For a defect in a 1 nm slab, the spurious drift of the charge-transition levels with cell period $L$ can be removed with one parameter-free term. The levels $(+/0)$ and $(0/-)$ move as $\mp\beta L$, where $\beta=e^2/(24\varepsilon_0A)=0.126$ eV/nm for cell area $A=6$ nm². We tested this term in a planar-averaged, self-consistent Hartree model with slab permittivity $\varepsilon_r=3$. The points in Fig. 1b show the error left after subtraction, relative to the limit $L\to\infty$ at fixed $A$. It is below 50 meV in the cells from 6 to 10 nm, but not at 4 nm. Because the two branches have opposite signs, their separation $U=\epsilon(0/-)-\epsilon(+/0)$ carries the sum of both errors, about 90 meV at 6 nm.

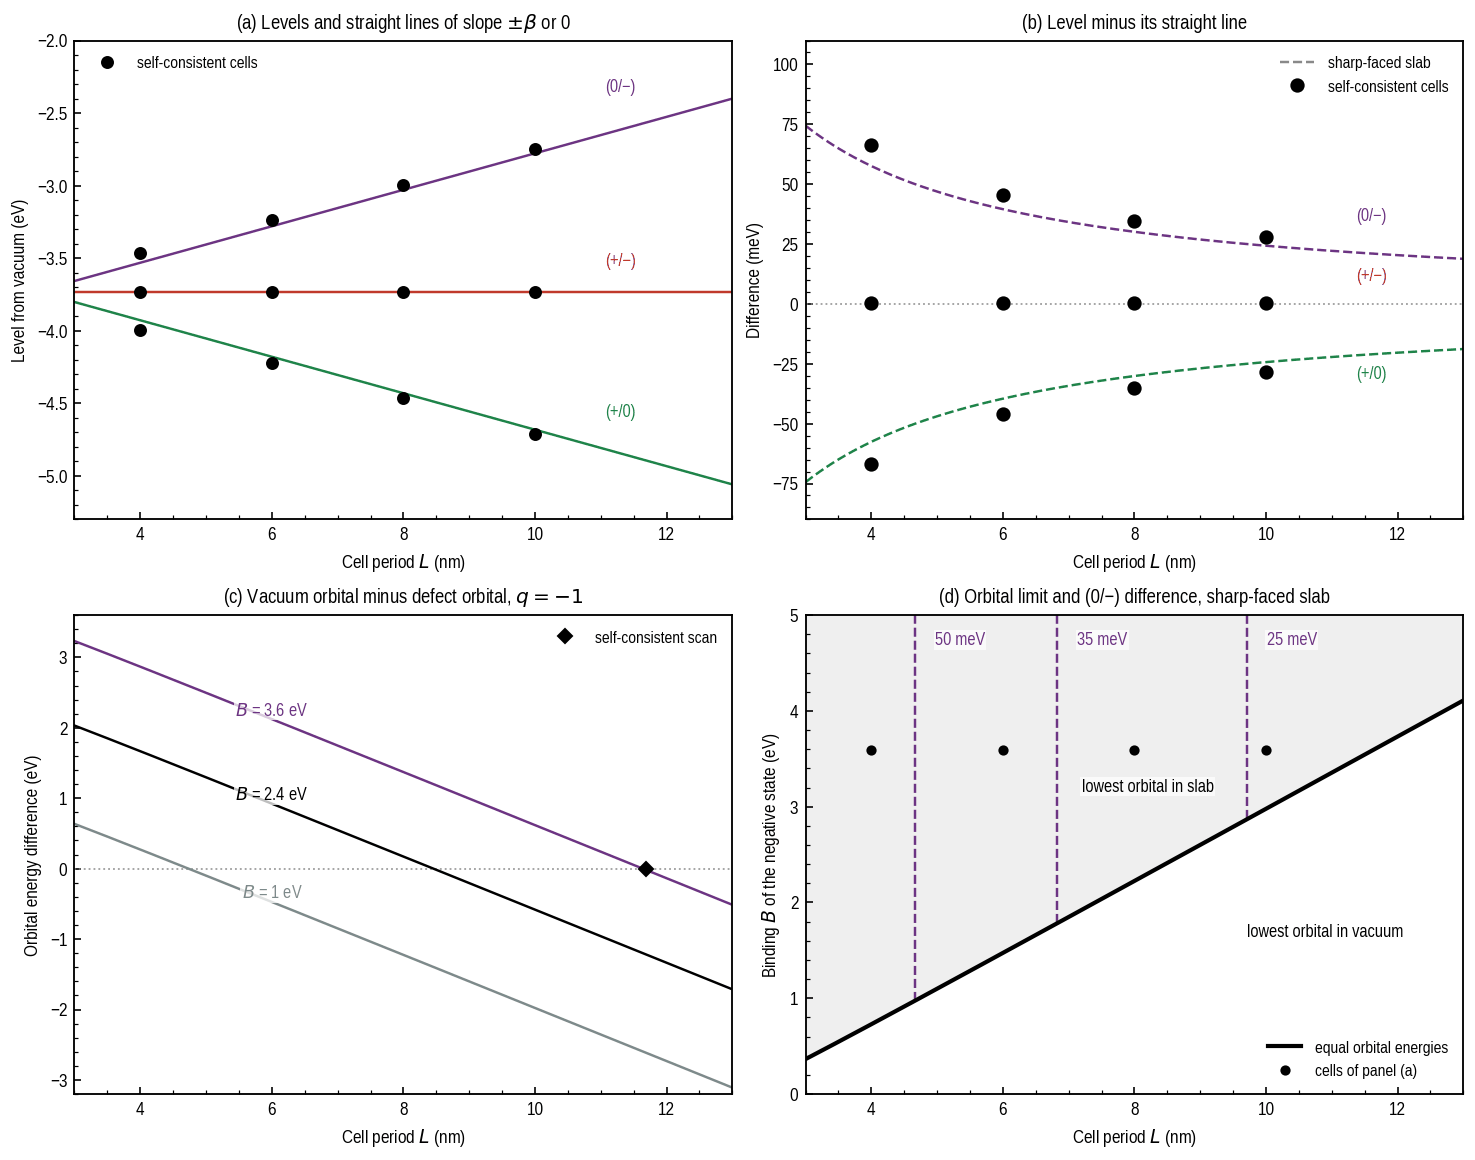

**Figure 1. Range of the linear correction.** (a) Levels from self-consistent cells (points) and lines of slope $\pm\beta$ or 0 through the extrapolated finite parts. (b) Points of (a) minus their lines; dashed, the sharp-faced slab estimate. (c) Energy of the lowest vacuum orbital minus that of the defect orbital for charge $q=-1$. $B$ is the depth of the defect orbital below the vacuum potential energy at the outer slab face. Diamond: first self-consistent cell with its lowest orbital in vacuum. (d) Equal-energy boundary (solid) and periods at which the sharp-faced estimate for $(0/-)$ equals the marked values (dashed).

More vacuum reduces this error, but it also deepens the artificial well that the neutralising background creates for electrons at mid-vacuum. For the model defect, $B=3.6$ eV, the vacuum orbital becomes the lowest near 11.7 nm (Fig. 1c). In-plane repulsion, absent from the model, could lower $B$ by about 1.2 eV according to a first-order estimate. The black line then applies, and its zero crossing retains the 8 nm cell but excludes the 10 nm one.

Accuracy therefore has a price in binding. Lengthening the cell from 6 to 10 nm cuts the self-consistent $(0/-)$ error from 46 to 28 meV (Fig. 1b), but the solid boundary in Fig. 1d doubles over the same range, from 1.5 to 3.0 eV. With $B=2.4$ eV the charge stays bound only up to about 8.5 nm. The error there is still above its 10 nm value of 28 meV, so the linear term alone cannot reach 25 meV at any usable period.

A better route is to keep the cell short and also subtract the sharp-faced slab term,

$$
\pm\beta\left(1-\frac1{\varepsilon_r}\right)\left(\frac{3d^2}{L}-\frac{d^3}{L^2}\right),
$$

with $d$ the slab thickness and the upper sign for $(0/-)$. The remaining gap between points and dashed curves in Fig. 1b is below 10 meV in all four cells, including the one at 4 nm.